\section*{Bochner's classification and the Rodrigues formula}

\paragraph{Premises.}
Primes and $D$ denote differentiation with respect to the real variable $x$. Let $\sigma$ and $\tau$ be real functions on an open interval, with $\sigma$ not identically zero, and put $L=\sigma D^2+\tau D$. Three premises are used.

(P1) For each $n=0,1,2,\dots$ there are a real number $\lambda_n$ and a real polynomial $y_n$ of degree $n$, with leading coefficient 1 (monic), such that
\begin{equation}\label{eq:ode}
\sigma y_n''+\tau y_n'+\lambda_n y_n=0 .
\end{equation}

(P2) The $\lambda_n$ are pairwise distinct.

(P3) The $y_n$ are orthogonal with respect to a positive measure $\nu$ on the real line that has finite moments of all orders and infinitely many points of support.

Comment 1 uses (P1), comments 2 and 3 add (P2), and comments 4 to 7 add (P3). An empty product equals 1.

\paragraph{1. Why the coefficients are polynomials.}
The three lowest degrees decide this. For $n=0$, equation~\eqref{eq:ode} gives $\lambda_0=0$. For $n=1$ it gives $\tau=-\lambda_1y_1$, and for $n=2$ it gives $2\sigma=-\tau y_2'-\lambda_2y_2$. Hence
\begin{equation}
\sigma=ax^2+bx+c,\qquad \tau=px+q
\end{equation}
with real constants $a,b,c,p,q$. On a monomial,
\begin{equation}\label{eq:mono}
Lx^n=n[p+(n-1)a]x^n+n[q+(n-1)b]x^{n-1}+n(n-1)c\,x^{n-2}.
\end{equation}
The coefficient of $x^n$ in \eqref{eq:ode} therefore fixes the eigenvalue:
\begin{equation}\label{eq:lambda}
\lambda_n=-np-n(n-1)a=-n\tau'-\tfrac12 n(n-1)\sigma''.
\end{equation}

\paragraph{2. Why $\tau$ has degree one.}
Premise (P1) is not enough: $L=x^2D^2$ has the eigenpolynomials $x^n$, although $\tau=0$. Define $\delta_j=p+ja$. Subtracting two eigenvalues gives
\begin{equation}\label{eq:gap}
\lambda_n-\lambda_k=-(n-k)\,\delta_{n+k-1}.
\end{equation}
For $n>k\ge0$ the index $n+k-1$ takes every nonnegative integer value, so (P2) is equivalent to $\delta_j\ne0$ for all $j\ge0$. The case $j=0$ says $p\neq0$, that is, $\deg\tau=1$.

Conversely, suppose that no $\delta_j$ with $j\ge0$ vanishes. By \eqref{eq:mono}, $L$ is triangular on the monomials and has distinct diagonal entries. Back substitution then yields one monic eigenpolynomial of each degree, and it is unique.

\paragraph{3. Where the Rodrigues formula comes from.}
On an interval where $\sigma\ne0$, the positive function $w=|\sigma|^{-1}\exp\int(\tau/\sigma)\,dx$ solves Pearson's equation
\begin{equation}\label{eq:pearson}
(\sigma w)'=\tau w .
\end{equation}
Put $w_k=\sigma^kw$ and $\tau_k=\tau+k\sigma'$. The product rule gives $(\sigma w_k)'=\tau_kw_k$, and the slope of $\tau_k$ is $\delta_{2k}$. For fixed $n$, the derivatives $v_k=D^ky_n$ obey
\begin{equation}\label{eq:ladder}
\sigma v_k''+\tau_kv_k'+(\lambda_n-\lambda_k)v_k=0 .
\end{equation}
For $k=0$ this is \eqref{eq:ode}. One differentiation replaces $\tau_k$ by $\tau_k+\sigma'=\tau_{k+1}$ and adds $\delta_{2k}=\lambda_k-\lambda_{k+1}$ to the last coefficient, which completes the induction.

Multiplied by $w_k$, equation~\eqref{eq:ladder} becomes
\begin{equation}
(w_{k+1}v_{k+1})'=-(\lambda_n-\lambda_k)\,w_kv_k .
\end{equation}
By (P2) we may divide by $\lambda_n-\lambda_k$ for $k=0,\dots,n-1$. Each such step expresses $w_kv_k$ as a derivative of the next member, and the chain ends at the constant $v_n=n!$. From \eqref{eq:gap},
\begin{equation}\label{eq:prod}
\prod_{k=0}^{n-1}(\lambda_n-\lambda_k)=(-1)^n\,n!\prod_{j=n-1}^{2n-2}\delta_j .
\end{equation}
The signs and the factorials cancel, leaving the general Rodrigues formula
\begin{equation}\label{eq:rod}
y_n=\frac{B_n}{w}\,D^n(\sigma^nw),\qquad
B_n=\prod_{j=n-1}^{2n-2}\frac1{\delta_j}.
\end{equation}
Another normalisation of $y_n$ rescales $B_n$. The derivation has used neither orthogonality nor boundary conditions.

\paragraph{4. What orthogonality says about the moments.}
Write $\langle f\rangle=\int f\,d\nu$ and $h_n=\langle y_n^2\rangle$. A nonzero polynomial has finitely many zeros, so (P3) makes every $h_n$ positive. The measure is not presumed to have the density $w$.

We have $\langle Ly_n\rangle=-\lambda_n\langle y_ny_0\rangle=0$, by orthogonality for $n\ge1$ and by $\lambda_0=0$ for $n=0$. The $y_n$ span the polynomials, so $\langle Lf\rangle=0$ for every polynomial $f$. Every polynomial $g$ is the derivative of some $f$, whence
\begin{equation}\label{eq:weak}
\langle\sigma g'+\tau g\rangle=0 .
\end{equation}
With $g=x^k$ this is a recurrence for the moments $m_k=\langle x^k\rangle$:
\begin{equation}\label{eq:mom}
\delta_k\,m_{k+1}+(q+kb)\,m_k+kc\,m_{k-1}=0 ,
\end{equation}
the last term being absent for $k=0$. Since $\delta_k\ne0$, the operator and $m_0$ fix all the moments. It remains to decide for which operators these numbers belong to a positive measure.

\paragraph{5. How to find the norms without the weight.}
Replacing $g$ by $\sigma^kg$ in \eqref{eq:weak} gives
\begin{equation}\label{eq:weakk}
\langle\sigma^k(\sigma g'+\tau_kg)\rangle=0 .
\end{equation}
Choose $g=v_kv_{k+1}$ and use \eqref{eq:ladder}:
\begin{equation}\label{eq:step}
\langle\sigma^{k+1}v_{k+1}^2\rangle=(\lambda_n-\lambda_k)\langle\sigma^kv_k^2\rangle .
\end{equation}
Iteration from $k=0$ to $n-1$, together with \eqref{eq:prod}, yields
\begin{equation}\label{eq:norm}
h_n=(-1)^n\,n!\,B_nM_n,\qquad M_n=\langle\sigma^n\rangle .
\end{equation}
To find $M_n$, set $k=n$ in \eqref{eq:weakk}. The choices $g=1$ and $g=\tau_n$ give $\langle\sigma^n\tau_n\rangle=0$ and $\langle\sigma^n\tau_n^2\rangle=-\delta_{2n}M_{n+1}$. Now expand $\sigma$ about the zero $x_n=-(q+nb)/\delta_{2n}$ of $\tau_n$:
\begin{equation}
\sigma=\sigma(x_n)+\sigma'(x_n)\frac{\tau_n}{\delta_{2n}}+a\,\frac{\tau_n^2}{\delta_{2n}^2}.
\end{equation}
Multiplying by $\sigma^n$ and integrating gives $M_{n+1}=\sigma(x_n)M_n-aM_{n+1}/\delta_{2n}$, or $\delta_{2n+1}M_{n+1}=\delta_{2n}\sigma(x_n)M_n$. Since $B_{n+1}/B_n=\delta_{n-1}/(\delta_{2n-1}\delta_{2n})$, equation~\eqref{eq:norm} leads to
\begin{equation}\label{eq:ratio}
\frac{h_{n+1}}{h_n}=-\frac{(n+1)\,\delta_{n-1}}{\delta_{2n-1}\,\delta_{2n+1}}\,\sigma(x_n).
\end{equation}
For $n=0$ the two factors $\delta_{-1}$ are to be omitted, so that $h_1/h_0=-\sigma(x_0)/\delta_1$. Premise (P3) requires the right side of \eqref{eq:ratio} to be positive for every $n$.

\paragraph{6. Why three families survive.}
A real affine change of $x$ and multiplication of $L$ by a nonzero constant preserve the premises, once the polynomials are made monic again. The polynomial $\sigma$ is constant, linear, or quadratic with two real zeros, a double zero or a complex pair of zeros. It can therefore be reduced to $1$, $x$, $1-x^2$, $x^2$ or $1+x^2$.

\emph{Cases $\sigma=x^2$ and $\sigma=1+x^2$.} Here $a=1$, so $\delta_j>0$ for large $j$, while $\sigma(x_n)\ge0$. The right side of \eqref{eq:ratio} is then nonpositive for large $n$, contrary to (P3).

\emph{Case $\sigma=1$.} The condition $h_1/h_0=-1/p>0$ requires $p<0$. A shift removes $q$, and a rescaling of $x$ and $L$ makes $\tau=-2x$.

\emph{Case $\sigma=x$.} The condition $h_1/h_0=q/p^2>0$ requires $q>0$. Taking $-px$ as the new variable and rescaling $L$ gives $\tau=\alpha+1-x$, with $\alpha=q-1>-1$.

\emph{Case $\sigma=1-x^2$.} Any $\tau$ can be written as $(\beta+1)(1-x)-(\alpha+1)(1+x)$. With $g=(1+x)^k$, equation~\eqref{eq:weak} reads
\begin{equation}\label{eq:jac}
\langle(1+x)^{k+1}\rangle=\frac{2(k+\beta+1)}{k+\alpha+\beta+2}\,\langle(1+x)^k\rangle ,
\end{equation}
where the denominator is $-\delta_k\ne0$. The fraction tends to 2, so these averages are $O((2+\eta)^k)$ for every $\eta>0$. Any mass in the region $|1+x|\ge2+2\eta$ would make the averages of even powers grow at least as fast as $(2+2\eta)^k$. Thus the support lies in $|1+x|\le2$. The reflection $x\to-x$, which exchanges $\alpha$ and $\beta$, puts it in $|1-x|\le2$ as well, hence in $[-1,1]$.

Because the support is infinite, $\langle\sigma\rangle$ and $\langle1\pm x\rangle$ are then positive. Equation~\eqref{eq:step} with $n=1$, $k=0$ gives $\langle\sigma\rangle=\lambda_1h_1$, so $\lambda_1=\alpha+\beta+2>0$. Equation~\eqref{eq:jac} at $k=0$ now gives $\beta>-1$, and its reflection gives $\alpha>-1$.

\paragraph{7. Why the survivors are orthogonal.}
Solving \eqref{eq:pearson} and evaluating $B_n$ in the three remaining cases gives the following table, where $\alpha,\beta>-1$ and $(r)_n=r(r+1)\cdots(r+n-1)$.
\begin{center}
\begin{tabular}{lccc}
 & Hermite & Laguerre & Jacobi\\
\hline
interval & $(-\infty,\infty)$ & $(0,\infty)$ & $(-1,1)$\\
$\sigma$ & $1$ & $x$ & $1-x^2$\\
$\tau$ & $-2x$ & $\alpha+1-x$ & $\beta-\alpha-(\alpha+\beta+2)x$\\
$w$ & $e^{-x^2}$ & $x^\alpha e^{-x}$ & $(1-x)^\alpha(1+x)^\beta$\\
$\lambda_n$ & $2n$ & $n$ & $n(n+\alpha+\beta+1)$\\
$B_n$ & $(-2)^{-n}$ & $(-1)^n$ & $(-1)^n/(n+\alpha+\beta+1)_n$
\end{tabular}
\end{center}
In each column $\delta_j<0$ for $j\ge0$, so (P1) and (P2) hold by comment 2. Equations~\eqref{eq:ode} and \eqref{eq:pearson} imply
\begin{equation}
(\lambda_n-\lambda_k)\,w\,y_ny_k=\bigl[\sigma w\,(y_ny_k'-y_ky_n')\bigr]'.
\end{equation}
Each weight has finite moments, and $\sigma w$ times any polynomial vanishes at both ends of its interval. Integration therefore proves (P3) for the measure $w\,dx$.

By \eqref{eq:mom}, any other measure satisfying (P3) has the same moments up to a common factor. A positive measure with a finite exponential moment is determined by its moments, and $\int e^{|x|/2}w\,dx$ is finite in each column. Hence $d\nu$ is a constant multiple of $w\,dx$.

This proves the classification: \emph{up to a real affine change of variable and a constant factor in $L$, the families satisfying (P1)--(P3) are the Hermite, Laguerre and Jacobi polynomials and no others, and each is given by \eqref{eq:rod}.}

\paragraph{8. How a graded well realises an excluded case.}
Model an $\mathrm{Al}_X\mathrm{Ga}_{1-X}\mathrm{As}$ layer with aluminium fraction $X(z)=X_b\tanh^2(z/\ell)$ by a single-band envelope equation at zero in-plane wave vector. Assume a constant effective mass $m^*$ and a conduction-band edge that rises linearly with $X$, with slope $\chi$. With energies measured from the barrier edge and $V_0=\chi X_b$, the potential has the P\"oschl--Teller form:
\begin{equation}
-\frac{\hbar^2}{2m^*}\frac{d^2\psi}{dz^2}-\frac{V_0}{\cosh^2(z/\ell)}\,\psi=E\psi .
\end{equation}
A bound state is a nonzero square-integrable solution with $E<0$. Define $u=z/\ell$, $\varepsilon=\hbar^2/(2m^*\ell^2)$ and $s>0$ by $s(s+1)=V_0/\varepsilon$. Substituting $\psi=(\cosh u)^{-s}y$ removes the potential term and leaves $y_{uu}-2s\tanh u\,y_u+(s^2+E/\varepsilon)y=0$, where the subscripts denote derivatives. In the variable $x=\sinh u$ this is
\begin{equation}\label{eq:pt}
(1+x^2)y''+(1-2s)x\,y'+\lambda y=0,\qquad \lambda=s^2+E/\varepsilon .
\end{equation}
Here $\delta_j=j+1-2s$. Take $2s$ not to be an integer, so that (P1) and (P2) hold. Equations~\eqref{eq:lambda} and \eqref{eq:pearson} give
\begin{equation}\label{eq:levels}
\lambda_n=n(2s-n),\qquad E_n=-\varepsilon(s-n)^2,\qquad w=(1+x^2)^{-s-1/2},
\end{equation}
and the Rodrigues formula gives
\begin{equation}\label{eq:polys}
y_0=1,\qquad y_1=x,\qquad y_2=x^2-\frac1{2(s-1)} .
\end{equation}

Comment 6 rules out (P3) for this $\sigma$. With $h_n$ now defined as $\int y_n^2w\,dx$ over the real line, $\int\psi_n^2\,dz=\ell h_n$. The integrand of $h_n$ behaves as $|x|^{2n-2s-1}$ at infinity, so $\psi_n$ is normalisable for $n<s$ and not for $n>s$.

Equation~\eqref{eq:weak} still holds for the measure $w\,dx$ when $\deg g<2s-1$, because $\sigma wg$ then vanishes at infinity. The derivation of \eqref{eq:ratio} used it up to degree $2n+1$, and so remains valid for $n+1<s$. With $x_n=0$, and with Euler's beta integral for $h_0$,
\begin{equation}\label{eq:ptnorm}
h_0=\frac{\sqrt\pi\,\Gamma(s)}{\Gamma(s+\frac12)},\qquad
\frac{h_{n+1}}{h_n}=\frac{(n+1)(2s-n)}{4(s-n)(s-n-1)} .
\end{equation}

\paragraph{9. Why no bound state has been missed.}
Differentiating \eqref{eq:pt} shows that $y'$ solves the same equation with $s-1$ in place of $s$ and with the same $E$. The corresponding envelope is $\psi_u+s\tanh u\,\psi$. It is square-integrable if $\psi$ is, since the bounded potential makes $\psi_{uu}$, and hence $\psi_u$, square-integrable.

Let $N$ be the smallest integer above $s$. After $N$ steps the depth $\varepsilon(s-N)(s-N+1)$ is negative: the well has become a barrier, which has no bound state. Thus $D^Ny=0$, and $y$ is a polynomial of degree below $N$. The bound states are therefore the $N$ states $\psi_0,\dots,\psi_{N-1}$.

\paragraph{10. Numerical illustration.}
Take $X_b=0.3$ and $\ell=5$ nm, with the assumed model parameters $m^*=0.07\,m_e$, where $m_e$ is the electron mass, and $\chi=0.8$ eV. Then $V_0=240$ meV, $\varepsilon=21.8$ meV and $s=2.858$. Since $2<s<3$ and $2s$ is not an integer, the model well binds three states, with the polynomials \eqref{eq:polys}. Equations~\eqref{eq:levels} and \eqref{eq:ptnorm} give their energies and norms.
\begin{center}
\begin{tabular}{cccc}
$n$ & $\lambda_n$ & $E_n$ (meV) & $h_n$\\
\hline
0 & $0$ & $-177.8$ & $1.10$\\
1 & $4.72$ & $-75.1$ & $0.295$\\
2 & $7.43$ & $-16.0$ & $0.436$
\end{tabular}
\end{center}
The normalised envelopes are $(\ell h_n)^{-1/2}(\cosh u)^{-s}y_n(\sinh u)$, and the zeros of $y_2$ place the nodes of the highest one at $z=\pm2.49$ nm. At $n=2$ the ratio formula in \eqref{eq:ptnorm} returns $-22.8$, a negative number that cannot be a ratio of squared norms. The Rodrigues formula still supplies a polynomial $y_3$, but its norm integral diverges: the positivity condition of comment 5 first fails at the degree where the model well runs out of bound states.

What happens to the envelope at that degree? The plot shows $\psi_n=(\cosh u)^{-s}y_n(\sinh u)$, without a normalising factor, against $z$ for $n=0$ to $3$, with $s=2.858$ and $\ell=5$ nm. The tails are proportional to $e^{(n-s)|z|/\ell}$, so the three envelopes with $n<s$ decay, whereas the one built from $y_3=x^3-3x/[2(s-2)]$ grows slowly in magnitude on both sides of the well.

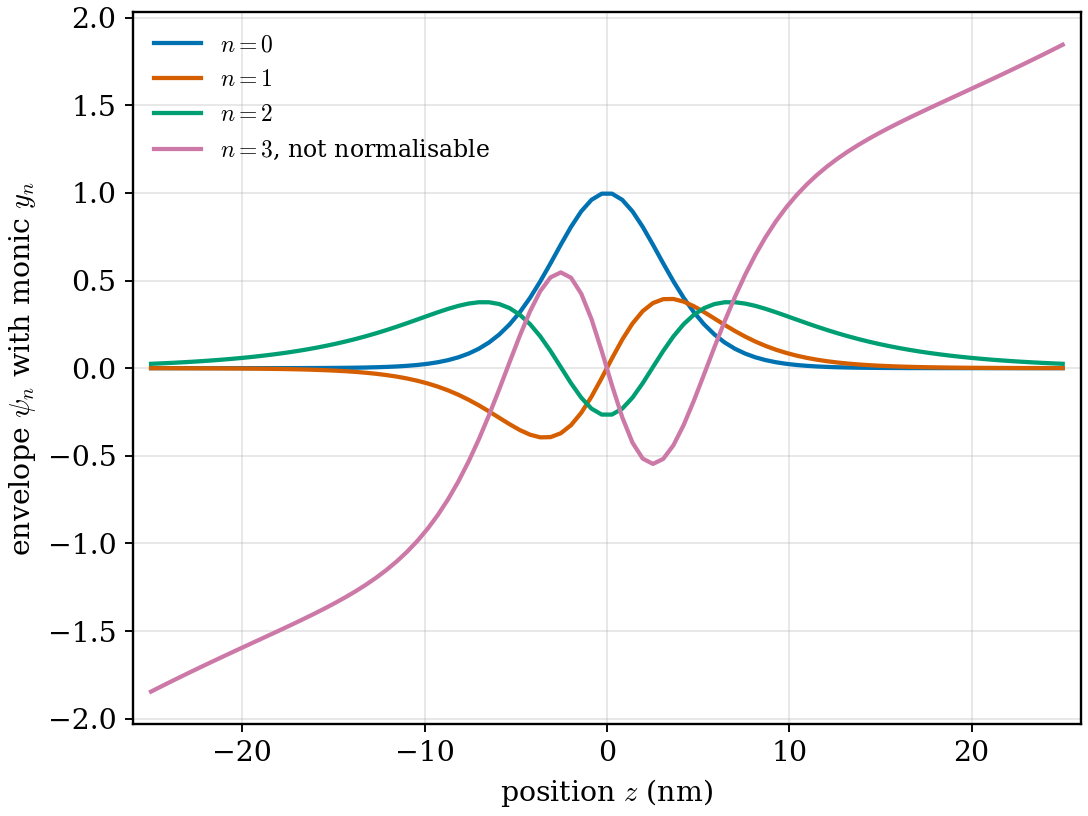

